A sodium atom bound on a Cu(001) surface can vibrate parallel to the surface about its binding site. This motion is called the frustrated translation. The copper lattice follows the atom and takes energy from it, so the motion is damped. Two questions follow: what free energy belongs to a damped oscillator, and what becomes of its heat capacity at low temperature? One adatom coordinate and one lattice mode answer the first question in closed form. Adding more lattice modes by a fixed rule answers the second.

1. CONVENTIONS

All frequencies are angular, k is the Boltzmann constant and T the temperature. A single harmonic mode of frequency ω has the free energy

f(ω,T) = ħω/2 + kT ln(1 − exp(−ħω/kT))

and, with x = ħω/kT, the heat capacity

c(ω,T) = −T ∂²f/∂T² = k x² eˣ/(eˣ − 1)².

The adatom and the lattice modes coupled to it form the total system. The lattice modes with the adatom held at its binding site form the bath. The partition function assigned to the damped oscillator is

Z = Z_total/Z_bath,  F = −kT ln Z = F_total − F_bath.

The heat capacity C = −T ∂²F/∂T² is thus that of the total system minus that of the bath alone. The volume and all spring constants are held fixed.

2. THE SMALLEST MODEL

Let x be the adatom's displacement along one in-plane direction, m its mass and mω₀² the stiffness of its binding site. Let the bath be one lattice mode with coordinate q and mass M = μm, tied to the adatom by a spring Mω₁²:

H = p²/2m + mω₀²x²/2 + P²/2M + Mω₁²(q − x)²/2.

With x held at zero the lattice mode has frequency ω₁. A static force on the adatom moves q along with x and leaves the spring relaxed, so the static stiffness stays mω₀² for every μ.

With the mass-weighted coordinates √m x and √M q, the squared frequencies are the eigenvalues λ of the matrix

[ ω₀² + μω₁²   −√μ ω₁² ]
[ −√μ ω₁²     ω₁² ].

Its characteristic equation is

λ² − λ[ω₀² + (1 + μ)ω₁²] + ω₀²ω₁² = 0.

With S = ω₀² + (1 + μ)ω₁² the two normal frequencies are

Ω±² = [S ± √(S² − 4ω₀²ω₁²)]/2.

Two properties follow from the equation itself.

(a) The product of the roots gives Ω₊Ω₋ = ω₀ω₁, whatever the coupling.

(b) At λ = ω₁² the left side equals −μω₁⁴, and at λ = ω₀² it equals −μω₀²ω₁². Both are negative, so ω₀ and ω₁ both lie between Ω₋ and Ω₊.

The total system is a pair of independent normal modes, and the bath is one mode. Hence

F = f(Ω₊,T) + f(Ω₋,T) − f(ω₁,T),
C = c(Ω₊,T) + c(Ω₋,T) − c(ω₁,T).

This is the complete solution of the model. At fixed T the function c falls as the frequency rises, so c(Ω₋) > c(ω₁) and C is positive.

3. THE SAME FREE ENERGY FROM THE RESPONSE

Apply a force to the adatom that varies as exp(−iωt), and define the susceptibility α(ω) as displacement divided by force. The equation of motion of q gives q = ω₁²x/(ω₁² − ω²). Inserting this into the equation for x gives

1/α(ω) = m[ω₀² − ω² − μω₁²ω²/(ω₁² − ω²)].

Over a common denominator, the numerator of the bracket is the characteristic polynomial at λ = ω². Therefore

α(ω) = (1/m)(ω₁² − ω²)/[(Ω₊² − ω²)(Ω₋² − ω²)].

The poles of α are the modes of the total system, and its zero is the mode of the bath. These are the frequencies needed for Z_total/Z_bath.

To read them off, evaluate α just above the real axis, at ω + i0 with ω > 0. A factor Ω² − (ω + i0)² has phase 0 for ω < Ω and phase −π for ω > Ω. Its logarithm therefore contributes −πδ(ω − Ω) to the imaginary part of the derivative, where this δ is Dirac's function. Factors in the denominator of α enter with the opposite sign:

Im d ln α(ω + i0)/dω = π[δ(ω − Ω₊) + δ(ω − Ω₋) − δ(ω − ω₁)].

Multiplying by f/π and integrating returns the free energy of section 2:

F = (1/π) ∫₀^∞ f(ω,T) Im[d ln α(ω + i0)/dω] dω.

For the pair this is an identity at every temperature and every coupling μ > 0. The same integral with c in place of f gives C.

4. NUMBERS FOR THE PAIR

Take the assumed values ħω₀ = 6 meV for the adatom, ħω₁ = 3 meV for the lattice mode and μ = 0.25 for the mass ratio. The results below belong to this model. The compiled Debye temperature of copper, 343 K (listed by Wikipedia), corresponds to 29.6 meV. In a Debye model of the metal, both assumed energies lie inside the range of the lattice modes.

The normal modes lie at

ħΩ₋ = 2.885 meV,  ħΩ₊ = 6.239 meV.

The zero-point part of F is ħ(Ω₊ + Ω₋ − ω₁)/2 = 3.062 meV, against 3.000 meV for the uncoupled adatom. The sign of this shift follows from

(Ω₊ + Ω₋)² = (ω₀ + ω₁)² + μω₁²,

which makes Ω₊ + Ω₋ − ω₁ larger than ω₀. At 70 K the full free energy is 0.230 meV for the pair and 0.214 meV for the uncoupled adatom.

At high temperature each mode contributes kT/ħω to its partition function, so

Z → (kT/ħ) ω₁/(Ω₊Ω₋) = kT/ħω₀.

By property (a) the coupling has dropped out, and C → k. At low temperature the lowest frequency dominates:

C → k(ħΩ₋/kT)² exp(−ħΩ₋/kT).

The coupling has lowered the gap from ħω₀ to ħΩ₋, but the law is still exponential. One bath mode therefore shows the free-energy formula in full, and it shows the high-temperature limit. A power law at low temperature needs bath modes at arbitrarily low frequency.

5. FROM ONE BATH MODE TO OHMIC DAMPING

Attach more lattice modes, each with its own spring. Mode n has frequency ωₙ and mass μₙm. The elimination of section 3 now gives

1/α(ω) = m[ω₀² − ω² − Σₙ μₙωₙ²ω²/(ωₙ² − ω²)].

Eliminating the bath coordinates from the determinant of the equations of motion shows that α is again a ratio of products, with the total modes as poles and the bath modes as zeros. The argument of section 3 then applies factor by factor, and the formula for F holds for any finite number of such modes.

Now choose an evenly spaced comb:

ωₙ = (n − ½)Δ,  μₙωₙ² = 2γΔ/π,  n = 1, 2, 3, …

The pair is this comb cut off after its first tooth. Setting ω₁ = Δ/2 gives Δ = 2ω₁ and

γ = πμω₁/4.

For the assumed values this is ħγ = 0.589 meV, or γ/ω₀ = 0.0982. From here on γ keeps this value while Δ is made small.

For the infinite comb, the partial-fraction series of the tangent gives

Σₙ 1/(ωₙ² − ω²) = (π/2ωΔ) tan(πω/Δ),

and therefore

1/α(ω) = m[ω₀² − ω² − γω tan(πω/Δ)].

Let Δ → 0 at a frequency ω + iη with fixed η > 0. The tangent then tends to i. Letting η → 0 afterwards leaves

α(ω) = 1/[m(ω₀² − ω² − iγω)].

This is the response of an oscillator with the friction force −mγ dx/dt, which is called ohmic damping.

The mode frequencies show how the free energy behaves in this limit. Define a phase δ(ω) between 0 and π by

cot δ(ω) = (ω₀² − ω²)/(γω).

The poles of α for the comb satisfy tan(πω/Δ) = cot δ(ω), which means

Ωₙ = ωₙ − (Δ/π) δ(Ωₙ).

Each bath mode is pulled down by the fraction δ/π of the spacing. Let f_th = kT ln(1 − exp(−ħω/kT)) be the thermal part of f. As Δ → 0 the sum over mode shifts becomes an integral:

Σₙ [f_th(Ωₙ) − f_th(ωₙ)] → −(1/π) ∫₀^∞ δ(ω) (∂f_th/∂ω) dω = (1/π) ∫₀^∞ f_th(ω,T) δ′(ω) dω.

The last step is an integration by parts. The boundary terms vanish because δ is proportional to ω at small ω and f_th decays exponentially at large ω. The phase of the ohmic susceptibility is Im ln α = δ, so this is the general formula again, with a smooth weight in place of the three spikes of the pair:

δ′(ω) = γ(ω₀² + ω²)/[(ω₀² − ω²)² + γ²ω²].

The zero-point part needs separate care. At large ω the weight falls as γ/ω², so the integral of (ħω/2)δ′(ω) diverges logarithmically. Strictly ohmic damping thus gives a finite F(T) − F(0), while F(0) requires a bath with an upper cutoff. The heat capacity is finite without one.

6. HEAT CAPACITY OF THE OHMIC OSCILLATOR

High temperature. Here c → k for every frequency that carries weight. Since δ rises from 0 to π, the total weight (1/π)∫δ′ dω is 1. Hence C → k, as for the pair.

Low temperature. The thermal factor now selects small ω, where δ′ → γ/ω₀². With ∫₀^∞ ln(1 − e⁻ˣ) dx = −π²/6,

F(T) − F(0) → −(π/6) γ(kT)²/(ħω₀²).

Two derivatives with respect to T give

C → (π/3) k (γ/ω₀)(kT/ħω₀).

The entropy −∂F/∂T has the same leading term, so it vanishes linearly as T → 0.

The next term fixes the range of this law. Expanding the weight to order ω² gives

δ′(ω) = (γ/ω₀²)[1 + (3 − γ²/ω₀²) ω²/ω₀² + …],

and with ∫₀^∞ x⁴eˣ/(eˣ − 1)² dx = 4π⁴/15 the heat capacity becomes

C = (π/3) k (γ/ω₀)(kT/ħω₀)[1 + (4π²/5)(3 − γ²/ω₀²)(kT/ħω₀)² + …].

At 2 K the second term in the bracket is 0.019 for the assumed values.

7. THE PAIR AGAINST THE GENERAL STATEMENT

The following list gives C/k. The entries are, in order: the uncoupled adatom, the pair, the full ohmic integral, and the linear law.

2 K: 9.21 × 10⁻¹³; 6.70 × 10⁻⁶; 0.00301; 0.00295
5 K: 1.74 × 10⁻⁴; 0.00969; 0.00880; 0.00738
10 K: 0.0460; 0.0640; 0.0662; 0.0148
20 K: 0.397; 0.385; 0.400; 0.0295
70 K: 0.921; 0.917; 0.909; 0.103
300 K: 0.996; 0.995; 0.992; 0.443

Read the list from the bottom. At 300 K the uncoupled adatom, the pair and the ohmic oscillator all lie within 2 percent of k. The linear law does not apply there, because it assumed kT ≪ ħω₀.

At 5 K the pair gives 1.10 times the ohmic value. 

At 2 K the pair has fallen below one hundredth of the ohmic value. Its lowest mode is frozen out, while the continuous bath still offers modes with ħω of order kT.

Toward low temperature the curve of the pair drops steeply away from the ohmic one, which settles onto the linear law; toward high temperature the pair and the ohmic oscillator run together and level off near k. The plot shows C/k against T on logarithmic axes, with ħω₀ = 6 meV, ħω₁ = 3 meV and μ = 0.25 held fixed, and hence γ/ω₀ = 0.0982 for the ohmic oscillator and the linear law.

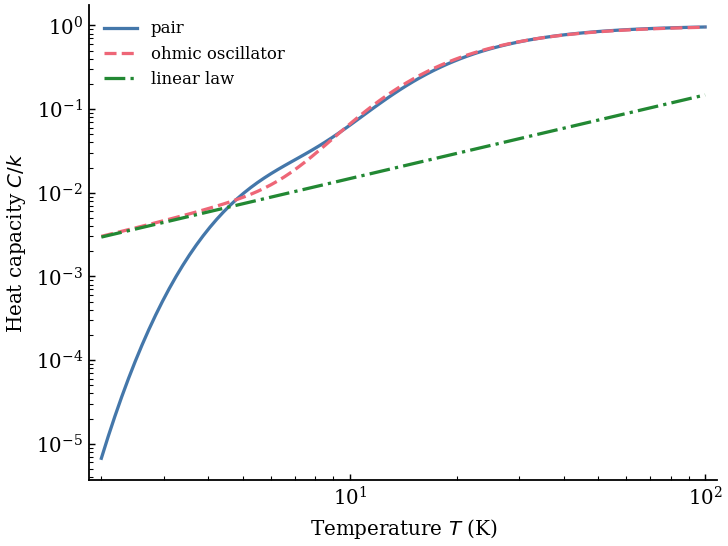

The damping also sets a crossover temperature. Equate the linear term to the heat capacity of the uncoupled adatom:

(π/3)(γ/ω₀)(kT/ħω₀) = x₀² e^(x₀)/(e^(x₀) − 1)²,  x₀ = ħω₀/kT.

For the assumed values the low-temperature solution is T = 7.91 K. Below it the linear term exceeds the uncoupled value. The reason is that the ratio of the uncoupled value to T varies as x₀³e^(x₀)/(e^(x₀) − 1)², which falls with x₀ for x₀ > 3.

The order of limits matters. A comb with finite spacing Δ has a lowest frequency Ω₁ > 0, so its heat capacity becomes exponential once kT ≪ ħΩ₁. The linear law results from taking Δ → 0 first and T → 0 afterwards. The pair is the extreme case of a finite comb.

8. TWO EXERCISES WITH SOLUTIONS

Exercise 1. Make the spring of the pair stiff, ω₁ → ∞ at fixed μ. What remains of the thermal free energy at fixed T?

Solution. The characteristic equation gives Ω₋² → ω₀²/(1 + μ), while Ω₊ and ω₁ both go to infinity and their thermal parts vanish. What remains is f_th at the frequency ω₀/√(1 + μ). This is an undamped oscillator of mass m + M on the original stiffness mω₀². A lattice mode far above both ω₀ and kT/ħ acts as added mass.

Exercise 2. Suppose a different bath gives a phase δ(ω) = bω³ at small ω, with a constant b > 0, in place of the ohmic δ = γω/ω₀². Find the low-temperature heat capacity.

Solution. The weight is δ′ = 3bω². Inserting it into C = (1/π)∫c δ′ dω and using the integral 4π⁴/15 from section 6 gives

C → (4π³/5) k b (kT/ħ)³.

The power of T in C equals the power of ω in the phase. For the ohmic bath that power is one, which is the linear law of section 6.